# How far does a counterpoise correction move the minimum of a stacked dimer, and when does the linear estimate fail?

**Question.** I am modelling a bilayer graphene channel by two parallel, hydrogen-terminated flakes, starting with the smallest flake, a single ring. That makes it the benzene sandwich dimer. I optimise the ring spacing $R$ on the uncorrected surface and add the counterpoise (CP) correction afterwards. What does the gradient of the corrected surface consist of? How do the spacing and the well depth shift as the correction becomes large or small, long-ranged or short-ranged?

---

**Answer.** To leading order the spacing moves by $-d'/k$ and the well becomes shallower by $d-d'^2/(2k)$, where $d(R)$ is the correction and $k$ the curvature of the uncorrected well. Two dimensionless numbers decide when this fails.

## The surface and its gradient

For $N$ monomers,

$$E_{\rm CP}=E+d,\qquad d=\sum_{i=1}^{N}\left[E_i^{\rm own}-E_i^{\rm cl}\right],$$

where "own" and "cl" denote the monomer's own basis and the full cluster basis, both at the monomer's geometry in the cluster. If the energies are variational minima and the bases are nested, then $d\ge 0$.

Differentiating gives $1+N+N=2N+1$ ordinary gradients, so five for a dimer. In $E_i^{\rm cl}$ the other monomers' centres are ghosts: they carry basis functions but no nuclei. Moving a ghost leaves the Hamiltonian operator unchanged but changes its matrix $H$ and the overlap matrix $S$. For a linear variational state with real coefficients $c$ and $c^TSc=1$, stationarity in $c$ leaves

$$\frac{\partial E_i^{\rm cl}}{\partial X}=c^T\left(\frac{\partial H}{\partial X}-E_i^{\rm cl}\frac{\partial S}{\partial X}\right)c .$$

This is minus the Pulay force on the ghost, and it belongs in the CP gradient.

**Scaling with $N$.** Suppose the monomers are equal and a gradient costs (number of basis functions)$^p$. In units of one cluster gradient, the total cost is $N+1+N^{1-p}$, which approaches $N+1$ for large $N$ if $p>1$.

**Your dimer.** With rigid rings, the own-basis energies do not depend on $R$. Mirror symmetry makes the two ghost terms equal, so $dE_{\rm CP}/dR$ needs two distinct gradients.

## The local result

Let $R_0$ be the uncorrected minimum, $k=E''(R_0)>0$ and $x=R-R_0$. Then

$$E_{\rm CP}=E(R_0)+d+d'x+\tfrac12kx^2+\dots$$

with $d$ and $d'$ taken at $R_0$. Minimising gives

$$\Delta R=-\frac{d'}{k},\qquad \Delta E_{\min}=d-\frac{d'^2}{2k}.$$

The omitted terms $\tfrac12d''x^2$ and $\tfrac16E'''x^3$ are of third order in the size of $d$. A correction that decays with distance has $d'<0$ and pushes the rings apart.

## Dimensional analysis

To go beyond this I need a model. I assume a Morse well and an exponential correction, with energies measured from separated monomers in their own bases:

$$E=D\left(e^{-2ax}-2e^{-ax}\right),\qquad d=B\,e^{-x/\ell}.$$

Four parameters built from energy and length leave two groups:

$$\beta=\frac BD,\qquad \gamma=\frac1{a\ell}.$$

The position $R_0$ drops out because it only sets the origin of $x$. Here $k=2Da^2$. With $s=a\,\Delta R$ and $y=e^{-s}$, the minimum satisfies

$$2(1-y)=\beta\gamma\,y^{\gamma-1}. \tag{1}$$

Eliminating $\beta$ from the energy gives the corrected depth $vD$:

$$v=y\left[2\left(1-\frac1\gamma\right)-y\left(1-\frac2\gamma\right)\right]. \tag{2}$$

Two cases close: $\gamma=1$ gives $y=1-\beta/2$ and $v=y^2$ for $\beta<2$, while $\gamma=2$ gives $y=v=1/(1+\beta)$.

## Limits

**Small $\beta$, fixed $\gamma$.** Expanding (1) to second order, $2s-s^2=\beta\gamma[1-(\gamma-1)s]$, so

$$s=\frac{\beta\gamma}{2}+\beta^2\gamma^2\left(\frac38-\frac\gamma4\right)+\dots$$

$$v=1-\beta+\frac{\beta^2\gamma^2}{4}-\frac{\beta^3\gamma^3(\gamma-1)}{8}+\dots$$

The first term of $s$ and the first two corrections to $v$ are the local result.

**Large $\beta$, $\gamma>1$.** Now $y$ is small. Neglecting it on the left of (1) gives $y_\infty=(2/\beta\gamma)^{1/(\gamma-1)}$, and one iteration gives

$$s=\frac{\ln(\beta\gamma/2)+y_\infty}{\gamma-1}+\dots,\qquad v=2\left(1-\frac1\gamma\right)y_\infty-y_\infty^2+\dots$$

The shift grows logarithmically, and a minimum survives at every finite $\beta$.

**Large $\beta$, $\gamma<1$.** Solving (1) for $\beta$ gives $2(1-y)y^{1-\gamma}/\gamma$, which has a maximum at $y_c=(1-\gamma)/(2-\gamma)$. The minimum therefore disappears at

$$\beta_c=\frac{2}{\gamma(2-\gamma)}\left(\frac{1-\gamma}{2-\gamma}\right)^{1-\gamma}.$$

**Small $\gamma$, fixed $\beta$.** The correction is nearly flat across the well:

$$s=\frac{\beta\gamma}2+\frac{3\beta^2\gamma^2}{8}+\dots,\qquad v=1-\beta+\frac{\beta^2\gamma^2}{4}+\dots$$

The spacing stays put while the depth drops by $B$. In this limit $\beta_c\gamma\to\tfrac12$: the minimum is lost when the push $B/\ell$ reaches the Morse well's greatest pull, $aD/2$.

**Large $\gamma$.** The correction is steep, and the relevant combination is

$$\eta=\frac{B}{k\ell^2}=\frac{\beta\gamma^2}{2}.$$

At fixed $\eta$, put $q=\gamma s=\Delta R/\ell$. Equation (1) becomes $q-q^2/(2\gamma)=\eta e^{-q}(1+q/\gamma)$ to first order in $1/\gamma$. With $W$ the positive solution of $We^W=\eta$,

$$\frac{\Delta R}{\ell}=W+\frac{3W^2}{2\gamma(1+W)}+\dots$$

$$\frac{\Delta E_{\min}}{k\ell^2}=W+\frac{W^2}{2}-\frac{W^3}{2\gamma}+\dots$$

The correction weakens as the rings separate, so the shift grows more slowly than $\eta$.

## Crossovers

- **Weak to strong, $\gamma>1$:** extrapolating $y_\infty$ back to $y=1$ gives $\beta=2/\gamma$, or $B=2D/\gamma$.
- **Linear to logarithmic, $\gamma\gg1$:** this occurs near $\eta=1$, or $B=k\ell^2=2D/\gamma^2$, which is earlier by a factor $\gamma$.
- **Local minimum to no minimum, $\gamma<1$:** $\beta=\beta_c$.

## Numbers for the ring spacing

These inputs are assumed, so the results belong to the model and not to real benzene: $R_0=$ 3.7 Å, $D=$ 100 meV, $a=$ 1.25 Å⁻¹ and $\ell=$ 0.5 Å. They give $\gamma=$ 1.60 and $k=$ 312 meV/Å².

I take three assumed correction strengths $B$. "Local" is the second-section formula, and "full" solves (1) and (2).

| $B$ (meV) | $\Delta R$ local (Å) | $\Delta R$ full (Å) | Depth local (meV) | Depth full (meV) |
|---|---|---|---|---|
| 3 | 0.0192 | 0.0192 | 97.1 | 97.1 |
| 30 | 0.192 | 0.187 | 75.8 | 75.0 |
| 300 | 1.92 | 1.42 | 376 | 13.5 |

For the middle row, $\beta=$ 0.300 and $\eta=$ 0.384. The corrected spacing is 3.89 Å, and the local shift differs from the full one by 2.6%.

The crossover estimates are $2D/\gamma=$ 125 meV and $k\ell^2=$ 78.1 meV. The last row lies above both. There the local formula predicts a well deeper than the uncorrected one, while the full solution gives a shallower well. In that regime, optimise on the CP surface itself, with the ghost-centre terms in the gradient.

$B$ is varied in the plot of the shift $\Delta R$, with $D=$ 100 meV, $a=$ 1.25 Å⁻¹ and $\ell=$ 0.5 Å held fixed. The local line and the full solution nearly coincide for small $B$. The full curve then bends below the line, and the gap keeps widening past the two crossover estimates, marked by vertical lines.

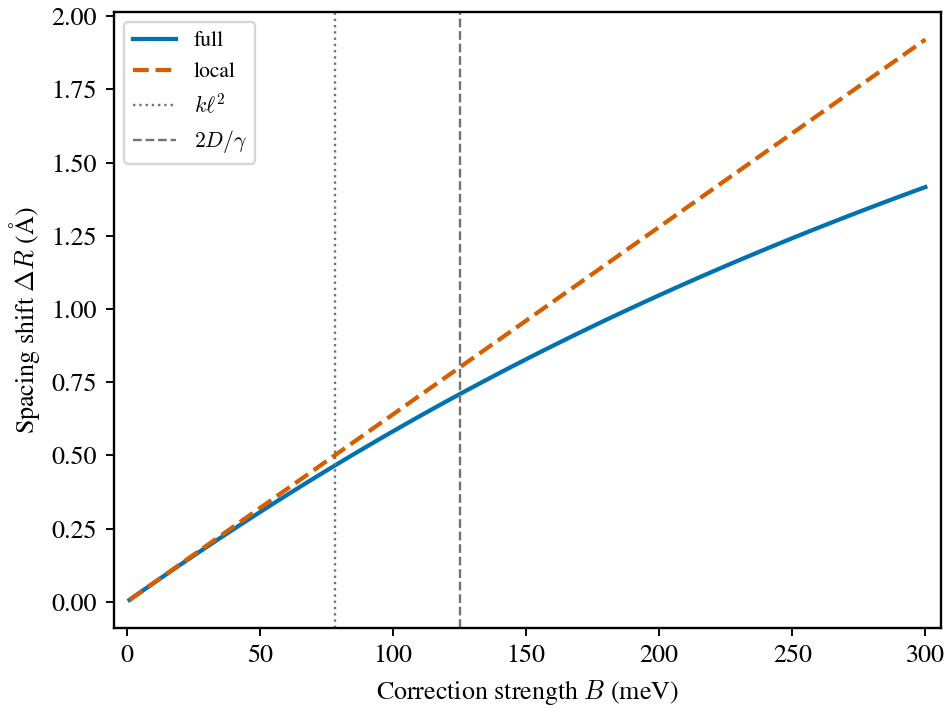

